# How a three-phase line pattern responds to a change of contrast

A planarized spacer-patterning film repeats the sequence core, spacer, gap fill, spacer along $x$. It is measured by small-angle scattering at photon energies near the carbon edge. **What happens to the diffraction orders when one density, one absorption or one spacer thickness changes?** The answer follows from the contrasts between pairs of phases and the three partial structure factors.

## Model and conventions

The phases are 1 (core), 2 (spacer) and 3 (fill). They fill the film without gaps, so their indicator functions obey $\varphi_1+\varphi_2+\varphi_3=1$ inside it. The premises are:

- Single scattering (first Born approximation) and a scalar, isotropic scattering length density $\rho_i(E)$ in each phase.
- Time factor $e^{-i\omega t}$ and refractive index $n=1-\delta+i\beta$. To first order in $\delta$ and $\beta$, $\rho=2\pi(\delta-i\beta)/\lambda^2$, so absorption gives $\rho$ a negative imaginary part.
- Intensities $I$ per illuminated volume $V$, corrected for incident flux, transmission and polarization. When the energy changes, the angles are reset to keep $\mathbf q$ fixed.

With $F_i(\mathbf q)=\int_V\varphi_i\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r$, the partial structure factors and the intensity are

$$S_{ij}=\frac{\langle F_iF_j^*\rangle}{V},\qquad I=\sum_{i,j}\rho_i\rho_j^*S_{ij}.$$

The brackets average over illuminated areas.

## From phases to pairs

Take a $\mathbf q$ at which the transform of the filled film volume vanishes. This holds at every nonzero diffraction order if the illuminated width is a whole number of periods. Then $\sum_jF_j=0$, and therefore

$$\sum_jS_{ij}=0,\qquad S_{ii}=-\sum_{j\ne i}S_{ij}.$$

Let the partials be real and symmetric. Inserting $S_{ii}$ into $I$ gives each pair $i<j$ the factor

$$-|\rho_i|^2-|\rho_j|^2+2\,\mathrm{Re}(\rho_i\rho_j^*)=-|\rho_i-\rho_j|^2 .$$

The result is

$$\boxed{I(E,\mathbf q)=-\sum_{i<j}|\rho_i(E)-\rho_j(E)|^2\,S_{ij}(\mathbf q)}$$

The energy enters through the contrasts and the geometry through the partials. A negative $S_{ij}$ makes the intensity grow with the contrast of that pair. A positive $S_{ij}$ makes it fall.

One response follows at once. If all three densities shift by the same complex amount, every difference stays fixed and **the intensity does not change**.

## The starting point

The period is $P=$ 40 nm, the core width $w=$ 10 nm and each spacer thickness $s=$ 8 nm. The fill takes the remaining 14 nm. The pattern is uniform along the lines and through the thickness, and $\mathbf q$ points along $x$ with $q=2\pi h/P$.

Define $f_i=F_i/V$ and $W=w+2s$. With the origin at the core centre,

$$f_1=\frac{\sin(\pi hw/P)}{\pi h},\qquad f_3=-\frac{\sin(\pi hW/P)}{\pi h},\qquad f_2=-f_1-f_3 .$$

These amplitudes are real because the pattern has a mirror plane. Write $\rho_i=\rho_0r_i$ with a common reference density $\rho_0$, and $s_{ij}=f_if_j$ for identical periods. Then $I=\rho_0^2VJ$, where

$$J=-\sum_{i<j}|r_i-r_j|^2s_{ij}.$$

The assumed starting densities are $r_1=$ 0.6, $r_2=$ 1.4 and $r_3=$ 0.9, all real. All intensities below are results of this model.

| Quantity | Order 1 | Order 2 |
|---|---:|---:|
| $s_{12}$, core–spacer | 0.0132 | −0.0458 |
| $s_{13}$, core–fill | −0.0638 | 0.0205 |
| $s_{23}$, spacer–fill | −0.0166 | −0.0371 |
| $J$ | 0.00146 | 0.0368 |

The core–spacer partial is positive in order 1, and the core–fill partial is positive in order 2.

## Change 1: a denser spacer

The spacer density rises from $r_2=$ 1.4 to an assumed 1.8. The other densities and the geometry stay fixed.

**Reasoning.** The spacer moves away from both neighbours, so two contrasts grow and the core–fill contrast stays put. In order 2 both affected partials are negative, so the intensity must rise.

In order 1 the two terms compete. The core–spacer term lowers $J$ and the spacer–fill term raises it. The first wins if

$$\frac{\Delta|r_1-r_2|^2}{\Delta|r_2-r_3|^2}>\left|\frac{s_{23}}{s_{12}}\right|=\left|\frac{f_3}{f_1}\right| .$$

The left side is 1.43 and the right side is 1.26. Order 1 must therefore fall, although no contrast has decreased.

**Calculation.** The change is

$$\Delta J=-\Delta|r_1-r_2|^2\,s_{12}-\Delta|r_2-r_3|^2\,s_{23}.$$

It equals −0.00124 in order 1 and 0.0574 in order 2. The intensities become 2.20 × 10⁻⁴ and 0.0942. One change of density thus moves two orders in opposite directions.

## Change 2: fill matched to the core

Starting again from the first set of densities, the fill density is lowered until $r_3=r_1$.

**Reasoning.** The core–fill contrast vanishes, while the spacer–fill contrast grows to the value of the core–spacer contrast. In order 2 the lost term had a positive partial and was reducing the intensity. Its removal and the larger spacer–fill contrast both raise $J$.

In order 1 the lost term had been adding intensity. The loss is $|r_1-r_3|^2|s_{13}|=$ 0.00575. The gain from the spacer–fill pair is 0.00647. The gain is larger, so order 1 also rises, by the small difference between the two.

**Calculation.** With core and fill matched, the sum rule reduces the result to two-phase scattering from the spacers:

$$J=-(r_2-r_1)^2(s_{12}+s_{23})=(r_2-r_1)^2s_{22}.$$

This gives 0.00219 in order 1 and 0.0531 in order 2. The changes are 7.30 × 10⁻⁴ and 0.0163.

## Change 3: absorption in the core

Return to the starting densities and let the core absorb, so that $r_1$ becomes $r_1-ib$ with an assumed $b=$ 0.5. Its real part stays fixed, and the other phases remain real.

**Reasoning.** Both core contrasts grow by the same amount, $b^2$. The sum rule then fixes the sign:

$$\Delta J=-b^2(s_{12}+s_{13})=b^2s_{11}=b^2f_1^2\ge0 .$$

No competition between pairs can reverse this. For given $b$, period and order, the absolute gain depends only on the core width. Its ratio between the first two orders is

$$\frac{\Delta J(1)}{\Delta J(2)}=\frac{4\sin^2(\pi w/P)}{\sin^2(2\pi w/P)}=\frac{1}{\cos^2(\pi w/P)} ,$$

which is 2 for $w/P=1/4$.

**Calculation.** Order 1 gains 0.0127 and order 2 gains 0.00633. Relative to the starting intensities, order 1 is multiplied by 9.65 and order 2 by 1.17. The relative effect is larger in order 1 because its starting intensity is smaller and its absolute gain is larger.

## Change 4: unequal spacers

Keep the absorbing core of Change 3 and move it by $u=$ 1 nm toward $-x$. The outer edges of the spacers stay in place. The left spacer becomes $s-u$ thick and the right one $s+u$.

The mirror plane is gone, so the partials become complex and the boxed result needs one more term. Since every $S_{ii}$ is real, the sum rules require

$$\mathrm{Im}\,S_{12}=\mathrm{Im}\,S_{23}=\mathrm{Im}\,S_{31}.$$

Let $\tau$ be this common value for the scaled partials $s_{ij}=f_if_j^*$. Collecting real and imaginary parts gives

$$J=-\sum_{i<j}|r_i-r_j|^2\,\mathrm{Re}\,s_{ij}-2\tau T,$$

$$T=\mathrm{Im}(r_1r_2^*+r_2r_3^*+r_3r_1^*).$$

**Reasoning.** Reversing $h$ conjugates every $f_i$ and changes the sign of $\tau$. The orders $+h$ and $-h$ therefore differ by

$$J(h)-J(-h)=-4\tau T .$$

If all densities are real, $T=0$ and the two orders remain equal even with unequal spacers. With the absorbing core, $T=-b(r_2-r_3)$, which is negative here.

The displaced core has the amplitude $f_1e^{2\pi ihu/P}$, where $f_1$ is its centred value. The fill amplitude $f_3$ is unchanged. Hence

$$\tau=-f_1f_3\sin(2\pi hu/P),$$

$$J(h)-J(-h)=-4b(r_2-r_3)f_1f_3\sin(2\pi hu/P).$$

In order 1, $f_1>0$ and $f_3<0$, so the $+1$ order must be stronger. In order 2, $f_3$ is positive and the $-2$ order must be stronger. Moving the core the other way reverses both signs.

**Calculation.** The difference is 0.00999 for the first orders and −0.00633 for the second. Dividing the first difference by the sum

$$J(1)+J(-1)=-2\sum_{i<j}|r_i-r_j|^2\,\mathrm{Re}\,s_{ij}$$

gives a normalized asymmetry of 33.8 percent. The signal needs both a displacement and a nonzero $T$.

## Change 5: a different third energy

The last change concerns the measurement. The symmetric pattern is measured at three energies, A, B and C, with these assumed real densities:

| Energy | Core $r_1$ | Spacer $r_2$ | Fill $r_3$ |
|---|---:|---:|---:|
| A | 0.6 | 1.4 | 0.9 |
| B | 0.3 | 1.4 | 0.9 |
| C | 0.6 | 1.4 | 0.4 |

Each energy supplies one row of a contrast matrix $M$:

$$\left(|r_1-r_2|^2,\ |r_1-r_3|^2,\ |r_2-r_3|^2\right).$$

At fixed $q$ the three intensities form a vector $\mathbf J$, and the unknowns form $\mathbf s=(s_{12},s_{13},s_{23})^T$. The result becomes

$$\mathbf J=-M\mathbf s,\qquad \mathbf s=-M^{-1}\mathbf J .$$

The inversion works if $\det M\ne0$, which means that the three contrast rows are linearly independent. The sum rule then supplies $s_{11}$, $s_{22}$ and $s_{33}$ as well.

Now energy C is replaced by one at which the fill density has the assumed value 0.8 instead of 0.4. **How does the uncertainty of the core–fill partial respond?**

**Reasoning.** The new fill density lies closer to its value at A. Rows A and C therefore become more alike, and they would coincide at $r_3=$ 0.9. The determinant shrinks toward zero, and the uncertainty should grow.

**Calculation.** The determinant drops from 0.0840 to 0.00624. Let the three values of $J$ have independent errors with the same standard deviation $\sigma$. The standard deviation of $s_{13}$ is then

$$\sigma_{13}=\sigma\sqrt{\sum_{e=A,B,C}\left[(M^{-1})_{2e}\right]^2}.$$

Here row 2 of $M^{-1}$ belongs to $s_{13}$. The factor $\sigma_{13}/\sigma$ rises from 13.8 to 51.0, so the same intensity errors make the core–fill partial 3.68 times as uncertain.

**A second trap.** Let $y$ be the fill density at energy C, and let $\mathbf p$ be the cross product of rows A and B. Then

$$\det M=p_1(r_1-r_2)^2+p_2(r_1-y)^2+p_3(r_2-y)^2 ,$$

with $r_1$ and $r_2$ taken at energy A. This is quadratic in $y$. One root is $y=r_3$, where C repeats A. The sum of the roots gives the other:

$$y^*=\frac{2(p_2r_1+p_3r_2)}{p_2+p_3}-r_3 .$$

For the assumed densities, $y^*=$ 1.036. At that value the density set at C differs from those at A and B, yet the three contrast rows are dependent and the partials cannot be separated by this inversion. The test for a set of energies is therefore the determinant of the squared contrasts.

The determinant vanishes at two fill densities, $y=r_3=$ 0.9 and $y=y^*=$ 1.036, and is negative between them. The curve shows $\det M$ against the fill density $y$ at energy C, with the core and spacer densities at C and all densities at A and B held at their values in the table.

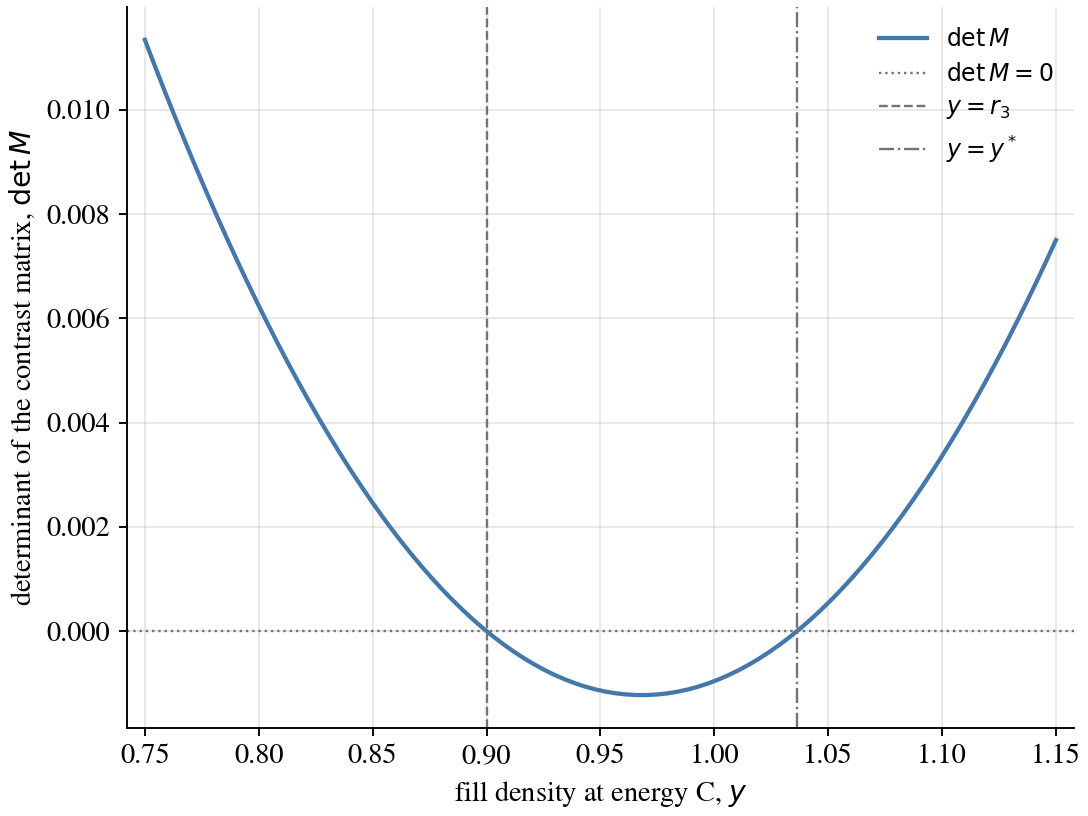

## The responses together

| Change | Order 1 | Order 2 | Deciding feature |
|---|---:|---:|---|
| Common density shift | 0 | 0 | Differences stay fixed |
| Denser spacer, $\Delta J$ | −0.00124 | 0.0574 | Sum of the core–spacer and spacer–fill terms |
| Fill matched to core, $\Delta J$ | 7.30 × 10⁻⁴ | 0.0163 | Growth of the spacer–fill contrast |
| Absorbing core, $\Delta J$ | 0.0127 | 0.00633 | $b^2s_{11}\ge0$ |
| Displaced absorbing core, $J(h)-J(-h)$ | 0.00999 | −0.00633 | Sign of $\tau T$ |

To predict the response to a density change in a fixed mirror-symmetric pattern, list the pair contrasts that change, multiply each change by $-s_{ij}$, and add. For a density change in a fixed pattern without a mirror plane, use $\mathrm{Re}\,s_{ij}$ in place of $s_{ij}$ and add $-2\tau\,\Delta T$. To separate the partials from three energies, check $\det M$ first and then the error factors from $M^{-1}$.